# Tetragonal crystal field in a strained halide perovskite: masses and optical anisotropy

A coherent film on a square substrate has one axis, the growth axis $z$, that differs from the two in-plane axes. This tutorial derives how the difference enters the electron masses and the band-edge absorption of a model $\mathrm{CsSnBr_3}$ film. One mixing angle $\theta$ carries the result: it measures how much of the orbital $Z$ is present in the lowest conduction states.

## 1. Premises and conventions

1. The unstrained model crystal is cubic. The film grows along a cubic axis, taken as $z$, and strain makes it tetragonal without removing inversion symmetry. Symmetry operations are taken about the Sn site.
2. Both band edges lie at the corner of the Brillouin zone, and $\mathbf k$ is measured from there. The valence edge is an orbital singlet $S$, invariant under the tetragonal point group. The conduction edge comes from three orbitals $X,Y,Z$ that transform like the coordinates.
3. Spin-orbit coupling acts on the conduction orbitals as $(\Delta/3)\,\mathbf L\cdot\boldsymbol\sigma$, with $\Delta>0$, dimensionless orbital angular momentum $L=1$ and Pauli matrices $\boldsymbol\sigma$. Strain leaves $\Delta$ unchanged.
4. The model contains these four orbitals with two spins each. Energies are kept to second order in $\mathbf k$, and the operator coupling the bands is $\hbar\mathbf k\cdot\mathbf p/m_0$, where $m_0$ is the free-electron mass.

The tetragonal crystal field is defined by

$$T=E_Z-E_{XY}.$$

A positive $T$ puts $Z$ above the pair $X,Y$. With energies measured from the mean of the three orbital energies before spin-orbit coupling,

$$E_Z=\frac{2T}{3},\qquad E_{XY}=-\frac{T}{3}.$$

## 2. From epitaxial strain to the crystal field

Let the in-plane strain be $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$, with no shear. The top surface is free, so the normal stress vanishes:

$$C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\varepsilon_\parallel .$$

To first order in strain, the energy of $X$ can respond differently to $\varepsilon_{xx}$ than to the other two components. A fourfold rotation about $x$ exchanges $\varepsilon_{yy}$ and $\varepsilon_{zz}$, so these two have the same coefficient. Cubic symmetry carries the same two coefficients over to $Y$ and $Z$:

$$\delta E_X=l\,\varepsilon_{xx}+n\,(\varepsilon_{yy}+\varepsilon_{zz}),\qquad
\delta E_Z=l\,\varepsilon_{zz}+n\,(\varepsilon_{xx}+\varepsilon_{yy}).$$

Subtraction gives

$$T=D\,(\varepsilon_{zz}-\varepsilon_\parallel)
=-D\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon_\parallel,\qquad D=l-n .$$

The mean orbital energy shifts by $\frac{l+2n}{3}\,\mathrm{Tr}\,\varepsilon$, where $\mathrm{Tr}\,\varepsilon=2\varepsilon_\parallel+\varepsilon_{zz}$. The singlet $S$ treats the three cubic axes alike, so its linear shift is $a_v\,\mathrm{Tr}\,\varepsilon$. The separation between the conduction mean and the valence edge therefore changes by $a_g\,\mathrm{Tr}\,\varepsilon$, with $a_g=\frac{l+2n}{3}-a_v$.

## 3. The spin-orbit blocks

Define orbital states with definite $L_z$:

$$|{+1}\rangle=-\frac{X+iY}{\sqrt2},\qquad |0\rangle=Z,\qquad |{-1}\rangle=\frac{X-iY}{\sqrt2}.$$

With $L_\pm=L_x\pm iL_y$ and $\sigma_\pm=(\sigma_x\pm i\sigma_y)/2$,

$$\mathbf L\cdot\boldsymbol\sigma=L_z\sigma_z+L_+\sigma_-+L_-\sigma_+ .$$

For $L=1$ we have $L_+|0\rangle=\sqrt2\,|{+1}\rangle$ and $L_-|{+1}\rangle=\sqrt2\,|0\rangle$. Hence

$$\mathbf L\cdot\boldsymbol\sigma\,|Z\uparrow\rangle=\sqrt2\,|{+1}\downarrow\rangle,\qquad
\mathbf L\cdot\boldsymbol\sigma\,|{+1}\downarrow\rangle=-|{+1}\downarrow\rangle+\sqrt2\,|Z\uparrow\rangle .$$

These two states form a closed block. After adding the crystal field, its Hamiltonian in the order $|Z\uparrow\rangle,\ |{+1}\downarrow\rangle$ is

$$H=\begin{pmatrix}\dfrac{2T}{3}&\dfrac{\sqrt2\,\Delta}{3}\\\dfrac{\sqrt2\,\Delta}{3}&-\dfrac{T+\Delta}{3}\end{pmatrix}.$$

The pair $|Z\downarrow\rangle,\ |{-1}\uparrow\rangle$ gives the same matrix. The remaining states, $|{+1}\uparrow\rangle$ and $|{-1}\downarrow\rangle$, are uncoupled and have energy $(\Delta-T)/3$.

## 4. The mixing angle

The mean of the diagonal elements of $H$ is $(T-\Delta)/6$. Half their difference is $(\Delta+3T)/6$. Define

$$\Lambda=\sqrt{\left(T+\frac{\Delta}{3}\right)^2+\frac{8\Delta^2}{9}}
=\sqrt{\Delta^2+\frac{2\Delta T}{3}+T^2}.$$

Then

$$H=\frac{T-\Delta}{6}+\frac{\Lambda}{2}\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix},$$

$$\cos2\theta=\frac{\Delta+3T}{3\Lambda},\qquad
\sin2\theta=\frac{2\sqrt2\,\Delta}{3\Lambda},\qquad
\boxed{\tan2\theta=\frac{2\sqrt2\,\Delta}{\Delta+3T}} .$$

Because $\Delta>0$, $\sin2\theta$ is positive, which fixes the branch to $0<\theta<\pi/2$. When $\Delta+3T<0$, the angle $2\theta$ lies in the second quadrant; a calculator's principal arctangent must then be increased by $\pi$.

Apply the last matrix to the column $(\sin\theta,-\cos\theta)$. The first component becomes $\cos2\theta\sin\theta-\sin2\theta\cos\theta=-\sin\theta$, and the second becomes $\sin2\theta\sin\theta+\cos2\theta\cos\theta=\cos\theta$. The column has been multiplied by $-1$, so it is the lower eigenvector, with energy

$$\lambda_-=\frac{T-\Delta}{6}-\frac{\Lambda}{2}.$$

The two lower states are

$$|c_1\rangle=\sin\theta\,|Z\uparrow\rangle-\cos\theta\,|{+1}\downarrow\rangle,\qquad
|c_2\rangle=\sin\theta\,|Z\downarrow\rangle-\cos\theta\,|{-1}\uparrow\rangle .$$

The lower eigenvalue of a symmetric matrix cannot exceed either diagonal element. Thus $\lambda_-\le-(T+\Delta)/3<(\Delta-T)/3$, and $c_1,c_2$ form the lowest conduction doublet for every real $T$. Their $Z$ weight is

$$\sin^2\theta=\frac12\left(1-\frac{\Delta+3T}{3\Lambda}\right).$$

At $T=0$, $\Lambda=\Delta$ and $\sin^2\theta=1/3$: the three orbitals share the doublet equally.

## 5. The strained gap

At $T=0$ the doublet energy is $-2\Delta/3$. If $E_{g0}$ is the unstrained gap, the strained gap is

$$E_g=E_{g0}+a_g\,\mathrm{Tr}\,\varepsilon+\left[\lambda_-(T)+\frac{2\Delta}{3}\right].$$

Differentiating $\lambda_-$ gives

$$\frac{d\lambda_-}{dT}=\frac16-\frac{T+\Delta/3}{2\Lambda}=\sin^2\theta-\frac13 .$$

The slope vanishes at $T=0$, so the bracket starts at second order. Since the second derivative there is $-4/(9\Delta)$,

$$\lambda_-(T)+\frac{2\Delta}{3}=-\frac{2T^2}{9\Delta}+O(T^3).$$

By contrast, differentiating the slope relation once more shows that the $Z$ weight changes at first order:

$$\sin^2\theta=\frac13-\frac{4T}{9\Delta}+O(T^2).$$

A small crystal field thus alters the orbital composition at a lower order than it alters the gap through the bracket.

## 6. Momentum matrix elements

At the zone corner, $\mathbf k$ and $-\mathbf k$ differ by a reciprocal lattice vector, and time reversal permits real orbital functions. The momentum operator then has imaginary matrix elements. Mirror symmetry leaves

$$\langle S|p_z|Z\rangle=iP_\parallel,\qquad
\langle S|p_x|X\rangle=\langle S|p_y|Y\rangle=iP_\perp,$$

with real $P_\parallel,P_\perp$. Here $\parallel$ on a momentum element, mass or oscillator strength means parallel to the tetragonal axis $z$, whereas $\varepsilon_\parallel$ denotes strain in the film plane. The corresponding energies are

$$E_{p\parallel}=\frac{2P_\parallel^2}{m_0},\qquad E_{p\perp}=\frac{2P_\perp^2}{m_0}.$$

Momentum is odd under inversion, while $X,Y,Z$ all have the same parity. It therefore does not couple conduction states to one another.

Let $k_\pm=k_x\pm ik_y$. The elements of $\mathbf k\cdot\mathbf p$, with rows $S\uparrow,S\downarrow$ and columns $c_1,c_2$, are

$$M=i\begin{pmatrix}A k_z&-B k_-\\ B k_+&A k_z\end{pmatrix},\qquad
A=P_\parallel\sin\theta,\quad B=\frac{P_\perp\cos\theta}{\sqrt2}.$$

The factor $1/\sqrt2$ in $B$ comes from the normalisation of $|{\pm1}\rangle$: only one of its two Cartesian components couples to a given in-plane momentum component.

## 7. Effective masses

The doublet is degenerate, so second-order perturbation theory requires a matrix acting within it. Each intermediate valence state lies $E_g$ below the doublet and pushes it upward:

$$H_c(\mathbf k)=E_c+\frac{\hbar^2k^2}{2m_0}+\frac{\hbar^2}{m_0^2E_g}M^\dagger M .$$

The off-diagonal element of $M^\dagger M$ is $-ABk_zk_-+ABk_-k_z=0$. Both diagonal elements are equal:

$$M^\dagger M=\left[P_\parallel^2\sin^2\theta\,k_z^2+\frac{P_\perp^2\cos^2\theta}{2}(k_x^2+k_y^2)\right]\mathbf 1 .$$

Both states have the same dispersion. Compare its coefficients with

$$E(\mathbf k)=E_c+\frac{\hbar^2k_z^2}{2m_\parallel}+\frac{\hbar^2(k_x^2+k_y^2)}{2m_\perp}$$

to obtain

$$\boxed{\frac{m_0}{m_\parallel}=1+\frac{E_{p\parallel}\sin^2\theta}{E_g}},\qquad
\boxed{\frac{m_0}{m_\perp}=1+\frac{E_{p\perp}\cos^2\theta}{2E_g}} .$$

These are electron masses. The hole mass needs a separate sum, because $S$ couples to all three conduction doublets.

## 8. Oscillator strengths

For light polarised along a unit vector $\mathbf e$, define the band-edge oscillator strength by summing over both valence and both conduction states:

$$f_{\mathbf e}=\frac{2}{m_0E_g}\sum_{s,c}|\langle S s|\mathbf e\cdot\mathbf p|c\rangle|^2 .$$

The required sums follow from $M$ with $\mathbf k$ replaced by $\mathbf e$. They are twice $A^2$ for polarisation along $z$ and twice $B^2$ for polarisation in the plane:

$$f_\parallel=\frac{2E_{p\parallel}\sin^2\theta}{E_g},\qquad
f_\perp=\frac{E_{p\perp}\cos^2\theta}{E_g},$$

$$\boxed{\frac{f_\parallel}{f_\perp}=2\tan^2\theta\,\frac{E_{p\parallel}}{E_{p\perp}}} .$$

Comparison with Section 7 gives $m_0/m_i=1+f_i/2$ for each direction. The same matrix elements thus set the optical and mass anisotropies. Light at normal incidence has its electric field in the film plane and probes $f_\perp$; a field component along $z$ is needed to probe $f_\parallel$.

## 9. Isotropy, limits and inversion

Suppose that $E_{p\parallel}=E_{p\perp}=E_p$. Equality of the two masses, and of the two oscillator strengths, requires $2\tan^2\theta=1$, or $\sin^2\theta=1/3$. Then

$$\frac{m_0}{m_\parallel}=\frac{m_0}{m_\perp}=1+\frac{E_p}{3E_g}.$$

The expression for $\cos2\theta$ increases strictly with $T$, so this condition is met at $T=0$ and nowhere else. Equal momentum energies are part of the condition: if they differ, $\sin^2\theta=1/3$ leaves an anisotropy $E_{p\parallel}/E_{p\perp}$ in the oscillator strengths.

The two extremes at fixed $\Delta$ check the sign convention:

- For $T\to+\infty$, $Z$ is far above $X,Y$, and $\sin^2\theta\to0$. The lowest transition loses its $z$-polarised strength.
- For $T\to-\infty$, $Z$ is far below them, and $\sin^2\theta\to1$. The lowest transition loses its in-plane strength.

With equal momentum energies, a known ratio $\rho=f_\parallel/f_\perp$ also determines the crystal field. Put $\tan\theta=\sqrt{\rho/2}$ into $\cot2\theta=(1-\tan^2\theta)/(2\tan\theta)$, and solve the boxed angle formula for $T$:

$$T=\frac{\Delta}{3}\left(\frac{2-\rho}{\sqrt\rho}-1\right)
=\frac{\Delta\,(1-\sqrt\rho)(2+\sqrt\rho)}{3\sqrt\rho}.$$

Thus $\rho>1$ means $T<0$, and $\rho<1$ means $T>0$.

## 10. Numerical illustration: a compressed CsSnBr₃ film

Consider a model $\mathrm{CsSnBr_3}$ film with a given in-plane strain of −2 %. The following material parameters are assumed:

| Assumed parameter | Value |
|---|---:|
| Elastic ratio $C_{12}/C_{11}$ | 0.2 |
| Tetragonal deformation potential $D$ | −4 eV |
| Gap deformation potential $a_g$ | 3 eV |
| Unstrained gap $E_{g0}$ | 1.7 eV |
| Spin-orbit splitting $\Delta$ | 0.4 eV |
| Momentum energy $E_{p\parallel}=E_{p\perp}=E_p$ | 20 eV |

**Strain and crystal field.** The free surface gives $\varepsilon_{zz}$ = 0.800 %. The crystal field is $T$ = −112 meV, so $Z$ lies below $X,Y$.

**Mixing.** The quantity $\Delta+3T$ is 64.0 meV. It is positive, so the principal arctangent applies directly. The resulting $Z$ weight is $\sin^2\theta$ = 0.472, above the cubic value of 1/3.

**Gap.** The hydrostatic term contributes −96.0 meV and the crystal-field bracket contributes −7.53 meV. The strained gap is $E_g$ = 1.596 eV.

**Masses and absorption.** The boxed formulas give:

| Quantity | Unstrained | Strained |
|---|---:|---:|
| $m_\parallel/m_0$ | 0.203 | 0.145 |
| $m_\perp/m_0$ | 0.203 | 0.232 |
| $f_\parallel/f_\perp$ | 1.00 | 1.79 |

Compression makes the electron lighter along the growth axis and heavier in the plane. The gap reduction lowers both masses, but the loss of in-plane orbital weight outweighs it for $m_\perp$. Inserting the strained oscillator ratio into the inversion formula returns $T$ = −112 meV, the crystal field obtained from the strain. These values belong to the model with the assumed parameters.

The two electron masses cross at zero strain, where both equal 0.203 $m_0$. They are plotted against the in-plane strain $\varepsilon_\parallel$, with all material parameters fixed at the values assumed in the table above and the gap recalculated at each strain. From compression to tension, $m_\parallel$ rises while $m_\perp$ falls, so the lighter direction changes from the growth axis to the film plane.

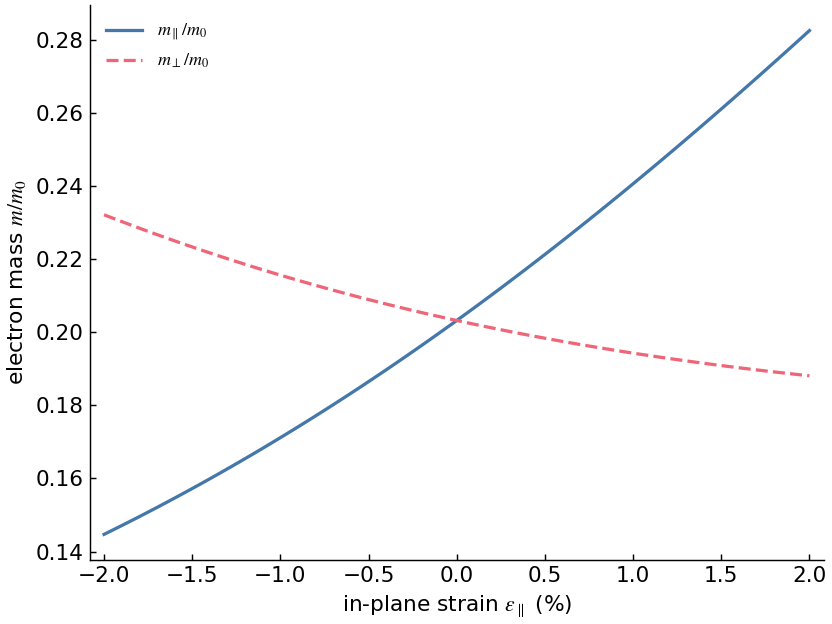

